Student: In surface hopping along a classical path, the upward hop probability is multiplied by exp(−Δ/kT), with Δ the energy gap and k Boltzmann's constant. The electronic Schrödinger equation contains no temperature. Isn't that factor just the desired answer put in by hand?

Lecturer: It follows from four premises, as the fraction of upward attempts that the nuclei can pay for. We derive it for hops that conserve energy and then carry it over to the classical path. Write β = 1/kT.

Premise 1 is the mechanics. The nuclei are classical. Their coordinates q are mass-weighted, each Cartesian coordinate being multiplied by the square root of its nuclear mass, so with v = dq/dt the kinetic energy is |v|²/2. There are two real, orthonormal adiabatic electronic states φ₁ and φ₂, with energies E₁(q) and E₂(q) and a gap Δ(q) = E₂ − E₁ > 0. Between hops a trajectory follows Newton's law on one of these surfaces.

The coupling vector is d = ⟨φ₁|∇φ₂⟩, with the gradient taken with respect to q. Differentiating the orthonormality relations gives ⟨φ₂|∇φ₁⟩ = −d and ⟨φⱼ|∇φⱼ⟩ = 0. Insert ψ = c₁φ₁ + c₂φ₂ into the electronic Schrödinger equation, use dφⱼ/dt = v·∇φⱼ, and project on each state:

dc₁/dt = −iE₁c₁/ħ − (v·d)c₂,
dc₂/dt = −iE₂c₂/ħ + (v·d)c₁.   (1)

The energy terms change phases and drop out of the populations, which obey

d|c₂|²/dt = −d|c₁|²/dt = 2(v·d) Re(c₁*c₂).   (2)

Student: That moves amplitude between states. What moves the trajectory?

Lecturer: Premise 2, the hopping rule. We take the fewest-switches prescription: the attempt rate is the outflow of population from the occupied state divided by that state's population, and it is zero while population flows in. No attempts occur where d = 0. Elsewhere define u = v·d/|d|, the velocity component along d. By (2) the upward and downward attempt rates are

g↑ = A₁|d||u|,   g↓ = A₂|d||u|,   (3)

A₁ = max[0, 2 sgn(u) Re(c₁*c₂)]/|c₁|²,
A₂ = max[0, −2 sgn(u) Re(c₁*c₂)]/|c₂|².

The probability of an attempt in a time dt is g dt. A hop preserves q, the velocity components perpendicular to d, and the sign of u. It changes the size of u so as to conserve energy. For an upward hop, u′²/2 + E₂ = u²/2 + E₁, or

u′ = sgn(u) √(u² − 2Δ).   (4)

If u² < 2Δ there is no real solution. That attempt is called frustrated, and the trajectory stays on surface 1 with its velocity unchanged. A downward hop is the inverse of (4). It has a real solution for any starting velocity, so every downward attempt succeeds.

Student: I still see no temperature.

Lecturer: It enters with Premise 3. A heat bath, which itself causes no hops, restores the canonical distribution within each surface in a time short compared with the time between hops. On surface j the positions then have the density exp(−βEⱼ)/Zⱼ, where Zⱼ = ∫exp(−βEⱼ) dq is taken to be finite. The velocities have a density proportional to exp(−β|v|²/2). This Gaussian is isotropic, so whichever way d points, u has the Maxwell density

p(u) = √(β/2π) exp(−βu²/2).   (5)

Student: Then I can compute the accepted fraction myself. I integrate (5) over u² > 2Δ. With x = βΔ, the result is

f₀ = erfc(√x),   (6)

where erfc is the complementary error function. That is not your exponential.

Lecturer: You have found the fraction of trajectories that could pay for a hop. We need the fraction of attempts, and by (3) attempts carry the weight |v·d| = |d||u|.

To use that weight we need Premise 4. Average A₁ over the trajectories on surface 1 that have a given q and v, and average A₂ likewise on surface 2. The premise is that both averages equal the same function A(q), independent of velocity. With a(q) = A(q)|d(q)|, the mean attempt rate is then a|u| on either surface.

Now substitute y = βu²/2, so that u du = dy/β for positive u, and double the result to include negative u. The average of |u| over all velocities is

ū = ∫|u| p(u) du = √(2/(πβ)).   (7)

For the accepted attempts the same integral starts at y = x instead of y = 0. The integral of exp(−y) from x to infinity is exp(−x), so they contribute ū exp(−x). At fixed q the accepted fraction is therefore

f₁ = aū exp(−x)/(aū) = exp(−Δ/kT).   (8)

The coupling strength has cancelled, and the nuclear masses do not appear.

Student: Premise 4 looks suspicious. The coherence c₁*c₂ is itself produced by v·d. Why should it be independent of velocity?

Lecturer: It is a separate assumption, and equation (1) does not imply it. Start with c₁ = 1 and c₂ = 0. To first order in time, c₂ = (v·d)t, so g↑ = 2(v·d)²t. That ensemble weights its attempts by u².

To see what the weight does, replace |u| by |u|ᵐ with m ≥ 0. The same substitution gives

fₘ = Γ((m+1)/2, x)/Γ((m+1)/2),   (9)

where Γ(s, x) is the integral of y^(s−1) exp(−y) from x to infinity and Γ(s) = Γ(s, 0). For m = 0 this is your result (6). For m = 2, an integration by parts gives

f₂ = erfc(√x) + 2√(x/π) exp(−x).   (10)

The derivative of (9) with respect to x is proportional to x^((m−1)/2) exp(−x). For fₘ to equal exp(−x) at every gap, that power of x must vanish. Among these weights, m = 1 is thus the one that gives the Boltzmann factor.

Student: Suppose I grant the premise. An accepted fraction is still not detailed balance. An upward hop slows the nuclei, so it should distort the velocity distribution on the upper surface.

Lecturer: Compare the two fluxes velocity by velocity. Take the Boltzmann densities

ρⱼ(q, v) = C exp[−β(|v|²/2 + Eⱼ)],

with one normalisation constant C for both surfaces. Fix q and the perpendicular velocity components. An interval du on surface 1, with u² > 2Δ, is mapped by (4) onto an interval du′ on surface 2, and these images cover all u′ ≠ 0.

Energy conservation gives ρ₁(u) = ρ₂(u′). Differentiating u′² = u² − 2Δ gives |u′||du′| = |u||du|. Multiply these two equalities and include the common factor a:

a|u| ρ₁(u) |du| = a|u′| ρ₂(u′) |du′|.   (11)

The left side is the upward flux out of the interval, and the right side is the downward flux back into it. That is detailed balance. The hop stretches the velocity interval by |u|/|u′|, and the attempt rate falls by the inverse factor.

Frustrated attempts change nothing. Newtonian motion preserves each ρⱼ by Liouville's theorem, because ρⱼ is a function of the energy, and the bath preserves it too. The Boltzmann distribution is therefore stationary.

Student: Stationary, yes. Do the populations reach it from somewhere else?

Lecturer: Premise 3 lets us average the rates over each surface. Write ⟨…⟩ⱼ for the average over positions with the density exp(−βEⱼ)/Zⱼ, and take ⟨a⟩ⱼ to be positive and finite. From (7) and (8), the rate constants for successful hops are

K↑ = ū⟨a exp(−βΔ)⟩₁,   K↓ = ū⟨a⟩₂.   (12)

Since exp(−βE₁) exp(−βΔ) = exp(−βE₂), both Z₁K↑ and Z₂K↓ equal ū∫a exp(−βE₂) dq. The fractions P₁ and P₂ of trajectories on the two surfaces obey dP₂/dt = K↑P₁ − K↓P₂, with P₁ + P₂ = 1. Any initial deviation therefore decays at the rate K↑ + K↓, leaving

P₂/P₁ = K↑/K↓ = Z₂/Z₁.   (13)

For a constant gap this ratio is exp(−Δ/kT).

The symmetry in Premise 4 is needed here. If the averages of A₁ and A₂ were independent of velocity but stood in a constant ratio r, the same steps would give rZ₂/Z₁. The populations would then miss the Boltzmann ratio by the factor r.

Student: But along a classical path the nuclei ignore the hops. Where is the frustration then?

Lecturer: It has been removed, and we must restore its effect. In the classical path approximation one prescribed nuclear trajectory drives equation (1), and a hop changes neither its velocity nor its forces. In place of Premise 3, let that trajectory sample the canonical distribution of surface 1 in a time short compared with the time between hops. Keep Premise 4.

If every attempt is accepted, both rate constants equal ū⟨a⟩₁. The populations then become equal, whatever the gap.

So leave the downward attempts alone and multiply the upward ones by a factor that depends on q. Require the velocity-averaged upward rate at each q to match that of the energy-conserving scheme, which is aū exp(−βΔ). Without the factor the rate is aū, so the factor must be (8). The classical path rates are

G↑ = g↑ exp(−Δ(q)/kT),   G↓ = g↓.   (14)

The exponential is the energy test averaged over attempts. Applying the test u² > 2Δ as well would count it twice and give exp(−2Δ/kT).

Student: Your path never feels the upper surface. Can (14) really reproduce (13)?

Lecturer: Under one more condition. The upward rate constant is the same as in (12), but the downward one is now ū⟨a⟩₁. The target ratio can be written Z₂/Z₁ = ⟨exp(−βΔ)⟩₁. Subtracting it from the classical path ratio gives

K↑/K↓ − Z₂/Z₁ = [⟨a exp(−βΔ)⟩₁ − ⟨a⟩₁⟨exp(−βΔ)⟩₁]/⟨a⟩₁.   (15)

The bracket is the covariance of a and exp(−βΔ) along the path, and the populations are Boltzmann when it vanishes. It vanishes if a is constant, and also if the gap is constant. With a constant gap the two surfaces have the same position distribution, so both rate constants agree with (12).

Student: Then show me what the choice of weight does to a cooling electron.

Lecturer: Take one hot electron in a model semiconductor, a confined transistor channel at 300 K. Assume a ladder of conduction levels j = 0, 1, …, n with n = 10, on parallel surfaces with an assumed spacing Δ = 40 meV. Assume that each level couples to its nearest neighbours and to no others, and that the premises hold for each such pair. For every pair assume a constant A = 0.2 and a mean coupling ħ⟨|v·d|⟩ = 5 meV. All the results are those of this model.

The downward rate constant is K₀ = A⟨|v·d|⟩ = 1.52 ps⁻¹. With x = 1.55, equation (8) gives an accepted fraction f = 0.213, so the upward rate constant is fK₀ = 0.323 ps⁻¹.

In the stationary state no net flux passes the ends of the ladder, and hence none passes between any two neighbours. Thus Pⱼ₊₁ = fPⱼ. This is a Boltzmann distribution at the temperature

Θ = Δ/[k ln(1/f)],   (16)

and summing the geometric series gives the mean energy above the lowest level,

Ē = Δ[f/(1 − f) − (n + 1)fⁿ⁺¹/(1 − fⁿ⁺¹)].   (17)

For the cooling time, let tⱼ be the mean time needed to reach level j − 1 for the first time from level j. At the top, tₙ = 1/K₀. On an intermediate level the electron waits a mean time 1/[K₀(1 + f)]. It then goes up with probability f/(1 + f), in which case it needs a further tⱼ₊₁ + tⱼ. Hence

tⱼ = 1/[K₀(1 + f)] + f(tⱼ₊₁ + tⱼ)/(1 + f),

which rearranges to tⱼ = 1/K₀ + f tⱼ₊₁. Working down from the top gives tⱼ = (1 − fⁿ⁻ʲ⁺¹)/[K₀(1 − f)]. The sum over j from 1 to n is the mean time of first arrival at the bottom:

τ = [n − f(1 − fⁿ)/(1 − f)]/[K₀(1 − f)].   (18)

For f = 1 the populations are equal and tⱼ = (n − j + 1)/K₀, so Ē = nΔ/2 and τ = n(n + 1)/(2K₀).

Student: Start the electron at the top, 400 meV up, and keep K₀ the same for every rule. What do the alternatives give?

Lecturer: With unweighted attempts, equation (6) gives f = 0.0786. The electron first reaches the bottom after a mean time of 7.08 ps and settles at Ē = 3.41 meV. Its temperature is Θ = 182 K, colder than the lattice.

With attempts weighted by u², equation (10) gives f = 0.377. Then τ = 9.93 ps, Ē = 24.2 meV and Θ = 476 K, hotter than the lattice.

On a classical path with no factor, f = 1. Then τ = 36.2 ps, and the mean energy settles at 200 meV, halfway up the ladder.

With the weight |v·d| and frustrated hops, or equally with the classical path rates (14), f = 0.213. The electron first reaches the bottom after a mean time of 8.14 ps and settles at Ē = 10.8 meV, with Θ = 300 K, the temperature of the lattice.

Only the curve for the weight |u| is flat when the temperature Θ of (16) is plotted against the spacing Δ, with the lattice held at 300 K: that weight returns the lattice temperature at every gap. The weight u² leaves the electron too hot across the whole range, and unweighted attempts leave it too cold. Both errors shrink as the gap grows, but slowly, and they remain visible when Δ is several times kT.

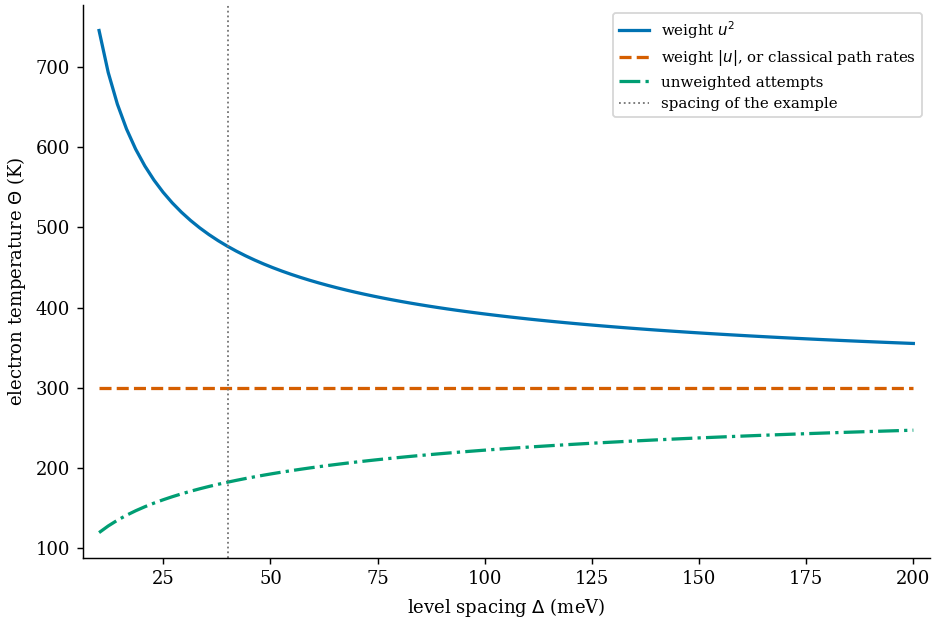

